REDISTRIBUTION TIME OF COMPENSATED CARBON-DOPED GaN

The result and its conventions

STUDENT: What exactly is claimed about a carbon-doped buffer layer?

LECTURER: Take a model GaN layer in which carbon supplies acceptors of density N_A, with their level at E_A above the valence-band edge. Donors of density N_D < N_A compensate them. The free-hole density p and the time τ in which charge redistributes after a voltage step are

p = (N_V/g) · ((N_A − N_D)/N_D) · exp(−E_A/kT)

τ = (ε/(q μ_p p)) · (1 + d_C/d_b)

Here N_V is the effective density of states of the valence band, and g is the number of states of a neutral acceptor divided by that of an ionised one. The hole mobility is μ_p, q is the positive elementary charge, and ε is the full permittivity, not the relative one. The doped layer has thickness d_C and lies in series with a blocking layer of thickness d_b and the same ε.

STUDENT: And the geometry?

LECTURER: The order from front to back is: channel, blocking layer, carbon-doped layer, back electrode. The channel is treated as an equipotential sheet. No charge crosses the blocking layer, while the back electrode exchanges holes freely with the doped layer. The x axis runs from front to back, fields are positive along x, and V is the potential of the channel minus that of the back electrode. All fields and charges below are changes from the equilibrium before the step, so fixed polarisation charges cancel.

STUDENT: At N_D/N_A = 0.95 nearly every acceptor is ionised. Shouldn't that give plenty of holes?

LECTURER: An ionised acceptor holds an extra electron. If that electron came from a donor, it left no hole in the valence band. Neutrality will show how few came from the valence band.

First derivation: Fermi level, then charge balance in time

LECTURER: Measure energies from the valence-band edge. Let N⁻ and N⁰ be the densities of ionised and neutral acceptors. Fermi–Dirac statistics for the acceptor and Boltzmann statistics for the holes give

N⁻/N⁰ = (1/g) exp((E_F − E_A)/kT)
p = N_V exp(−E_F/kT)

Multiplying the two removes the Fermi level:

p N⁻/N⁰ = (N_V/g) exp(−E_A/kT)

All donors are taken as ionised and free electrons are left out of the charge sum. Neutrality then reads N⁻ = N_D + p, and since N⁻ + N⁰ = N_A, also N⁰ = N_A − N_D − p. Hence

p (N_D + p)/(N_A − N_D − p) = (N_V/g) exp(−E_A/kT)

STUDENT: That is a quadratic equation, not your formula.

LECTURER: With p ≪ N_D the bracket in the numerator becomes N_D. With p ≪ N_A − N_D the denominator becomes N_A − N_D. Solving for p gives the stated expression. Both conditions are needed, and the second is the stricter one here because N_A − N_D is smaller than N_D.

STUDENT: Now the time. Most holes sit on acceptors. Doesn't trapping spoil a calculation that uses free holes?

LECTURER: Capture turns a free hole into a bound positive charge at the same place, so it leaves the total charge density unchanged. Total charge moves only through the current of free holes, J = q μ_p p E. I assume that exchange with the acceptors keeps p at its equilibrium value throughout the layer, apart from a thin sheet at the blocking interface. With p uniform there is no diffusion current in the bulk. Write σ = q μ_p p.

Let E_b and E_C be the fields in the blocking and doped layers, and S the charge per area in the sheet. The voltage, Gauss's law and charge conservation give

d_b E_b + d_C E_C = V
S = ε (E_C − E_b)
dS/dt = −σ E_C

The minus sign in the last line says that holes drifting towards the back leave negative charge at the interface. Eliminate E_b with the first line:

E_b = (V − d_C E_C)/d_b
S = ε [E_C (1 + d_C/d_b) − V/d_b]

After the step V is constant, so differentiation gives

ε (1 + d_C/d_b) dE_C/dt = −σ E_C

This is exponential decay with

τ = (ε/σ)(1 + d_C/d_b)

Immediately after the step no charge has moved, so S = 0 and E_C = V/(d_b + d_C). Therefore

E_C(t) = (V/(d_b + d_C)) exp(−t/τ)
S(t) = −(ε V/d_b) (1 − exp(−t/τ))

STUDENT: A bulk charge in a conductor relaxes in ε/σ. Where does the extra factor come from?

LECTURER: Divide the charge that has to move by the initial current. The final charge has magnitude εV/d_b, and the initial current density is σV/(d_b + d_C). Their ratio is

(ε/σ)(d_b + d_C)/d_b = (ε/σ)(1 + d_C/d_b)

A thinner blocking layer demands more charge for the same voltage. For d_b much larger than d_C the factor tends to 1, and bare dielectric relaxation returns.

Second derivation: counting states, then a Laplace transform

STUDENT: I'd trust this more if the hole density came out without a Fermi level.

LECTURER: Then count arrangements in a volume Ω. Start from a full valence band with every acceptor and every donor ionised. The net charge is −q(N_A − N_D)Ω, so a neutral crystal must contain (N_A − N_D)Ω holes. Let P of them be free and B bound to acceptors, with

B + P = (N_A − N_D)Ω

Let N = N_A Ω be the number of acceptors. Freeing a bound hole costs E_A. A single free hole has the partition function N_V Ω, measured from the band edge. For dilute, indistinguishable free holes the statistical weight is

W(P) = [N!/(B!(N − B)!)] · g^B · [(N_V Ω)^P/P!] · exp(−P E_A/kT)

Freeing one more hole changes P to P + 1 and B to B − 1. The ratio of weights is

W(P + 1)/W(P) = [B/(N − B + 1)] · [N_V Ω/(g (P + 1))] · exp(−E_A/kT)

STUDENT: You still have B, which depends on P.

LECTURER: Use the same two conditions. When free holes are few compared with both kinds of acceptor, B is (N_A − N_D)Ω and N − B + 1 is N_D Ω, with both numbers much larger than 1. The ratio becomes

W(P + 1)/W(P) = λ/(P + 1)
λ = Ω (N_V/g) ((N_A − N_D)/N_D) exp(−E_A/kT)

So W(P) is proportional to λ^P/P!, a Poisson distribution with mean λ. The density p = λ/Ω is the stated result.

STUDENT: Does λ have to be large?

LECTURER: No step required that. The mean of a Poisson distribution is λ for any positive λ. If λ is below 1, p describes an average over time, and so does the current σE.

STUDENT: And τ without tracking the interface charge?

LECTURER: Follow the total current density j, which is conduction plus displacement current. It has the same value in both layers because its divergence vanishes in one dimension. Denote Laplace transforms by a hat, with variable s. The fields are zero before the step, so

ĵ = sε Ê_b in the blocking layer
ĵ = (σ + sε) Ê_C in the doped layer

A step of height V has the transform V/s. Adding the two voltages gives

V/s = ĵ [d_b/(sε) + d_C/(σ + sε)]

Solve for ĵ and divide by σ + sε:

Ê_C = εV/[σ d_b + sε(d_b + d_C)]

Take ε(d_b + d_C) out of the denominator:

Ê_C = (V/(d_b + d_C)) · 1/(s + 1/τ)
1/τ = σ d_b/[ε(d_b + d_C)]

The transform of exp(−t/τ) is 1/(s + 1/τ), so E_C decays exponentially. Inverting the last line gives τ = (ε/σ)(1 + d_C/d_b). Inserting σ = q μ_p p with the counted p completes the second derivation.

Nearly full compensation in numbers

STUDENT: Put in the fraction 0.95.

LECTURER: With r = N_D/N_A, the time is proportional to r/(1 − r), all other parameters being fixed. At r = 1/2 this factor is 1. At r = 0.95 it is 19, so the hole density is lower and the time longer by that factor than at half compensation.

For a model layer at 300 K, assume these parameters:

N_A = 10¹⁹ cm⁻³
E_A = 0.9 eV
N_V = 2 × 10¹⁹ cm⁻³
g = 4
μ_p = 10 cm²/(V s)
relative permittivity = 9
d_C = 2000 nm
d_b = 1000 nm

The formulas then give

p = 200 cm⁻³
σ = 3.20 × 10⁻¹⁶ S/cm
ε/σ = 2490 s
τ = 7460 s

These values belong to the model with its assumed parameters. The density p is below a millionth of both N_D and N_A − N_D, so the two conditions hold.

STUDENT: That density is absurd. Take an area of 0.01 cm²: is there even one free hole in the layer?

LECTURER: The mean number is p times area times d_C, which is 4.00 × 10⁻⁴. It is less than one, and the counting argument covers that case. For a step of V = 10 V, the charge finally moved through the same area amounts to 4.97 × 10⁹ elementary charges. The current is therefore the average of many separate passages.

STUDENT: If I double the carbon density, does the layer respond faster?

LECTURER: If you double the donors too, the ratio (N_A − N_D)/N_D stays put, and so do p and τ. If you double N_A alone, N_A − N_D grows, p rises and τ falls. What matters is the ratio.

STUDENT: Then a small error in that ratio should be harmless.

LECTURER: Differentiate:

d ln τ/d ln r = 1/(1 − r)

At r = 0.95 this equals 20. A small relative error in r is multiplied by that number in τ. Raising r from 0.95 to 0.96 lengthens τ by a factor of 1.26.

The redistribution time climbs ever more steeply as r goes from half compensation towards 1, even on a logarithmic scale. The curve shows τ against r for the model layer at 300 K, with E_A = 0.9 eV, d_C = 2000 nm, d_b = 1000 nm and the other assumed parameters also held fixed. The vertical line marks r = 0.95, where τ is 7460 s.

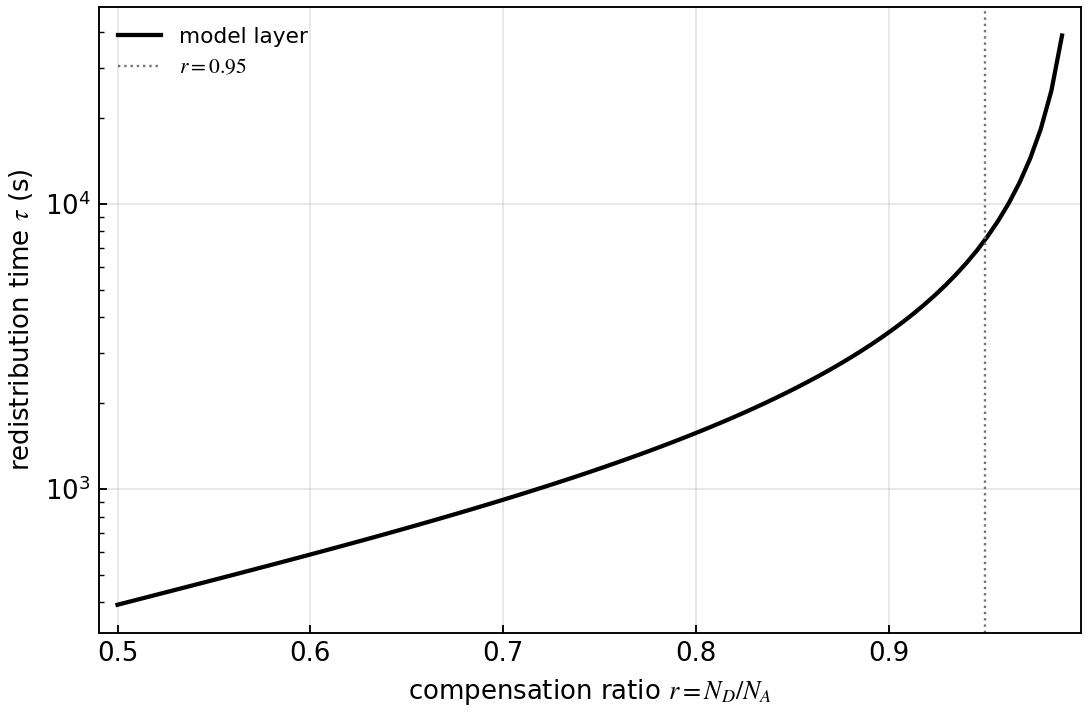

STUDENT: You also called the interface sheet thin. With so few neutral acceptors left, is it?

LECTURER: Suppose that all acceptors in the sheet are ionised and its free holes are gone. Its charge density is then −q(N_A − N_D), and the final charge εV/d_b needs a width

w = εV/[q d_b (N_A − N_D)]

At 10 V this is 9.95 nm, less than a fiftieth of either layer thickness. The field in the sheet lies between E_C and E_b, neither of which exceeds V/d_b. The sheet therefore drops at most Vw/d_b, less than a fiftieth of V. Near full compensation, the small difference N_A − N_D in the denominator widens the sheet.

From stored charge to dynamic on-resistance

STUDENT: How does this reach the on-resistance?

LECTURER: Hold the step for many τ, so that S = −εV/d_b, and then return V to zero. The sheet charge has had no time to change, and the fields obey

d_b E_b + d_C E_C = 0
ε(E_C − E_b) = −εV/d_b

Their solution has E_b = V d_C/[d_b(d_b + d_C)]. This field starts on positive charge in the channel, which means missing electrons. If the field above the channel is unchanged, the loss per area is

Δn = εV d_C/[q d_b(d_b + d_C)]

For the model and the 10 V step, Δn = 3.32 × 10¹¹ cm⁻². With an assumed equilibrium electron density n_s = 8 × 10¹² cm⁻² and a fixed electron mobility, the channel resistance is multiplied by n_s/(n_s − Δn). It rises by 4.3 %.

STUDENT: And the recovery?

LECTURER: With V = 0, the earlier expression becomes S = εE_C(1 + d_C/d_b), so dS/dt = −σE_C = −S/τ. The stored charge and the electron loss both decay as exp(−t/τ). The slow redistribution of holes thus sets the recovery time of the resistance in this model.

What each route assumes

STUDENT: Which premises belong to which derivation?

LECTURER: The first route assumes thermal equilibrium with a Fermi level, Fermi–Dirac occupation of a single acceptor level, and Boltzmann statistics for free holes. For the time it assumes that the moved charge sits in a thin sheet at the blocking interface, and it applies Gauss's law and charge conservation to that sheet.

The second route assumes equilibrium at fixed total hole number, equal weight for states of equal energy, independent acceptors, and dilute free holes. It needs large numbers of neutral and ionised acceptors in Ω, but no large number of free holes. For the time it assumes linear layers with constant σ and ε, zero field changes before the step, and continuity of the total current.

STUDENT: And what do they share?

LECTURER: Both take all donors as ionised, p ≪ N_D and p ≪ N_A − N_D, and free electrons too few to affect neutrality or conduction. Both treat the layers as flat and uniform with one permittivity, the blocking layer as free of conduction, and the back electrode as a free source and sink of holes. Both also require p to keep its equilibrium value in the bulk while charge moves. The second route uses this when it assigns one constant σ to the whole doped layer, so the thin-sheet premise enters there as well.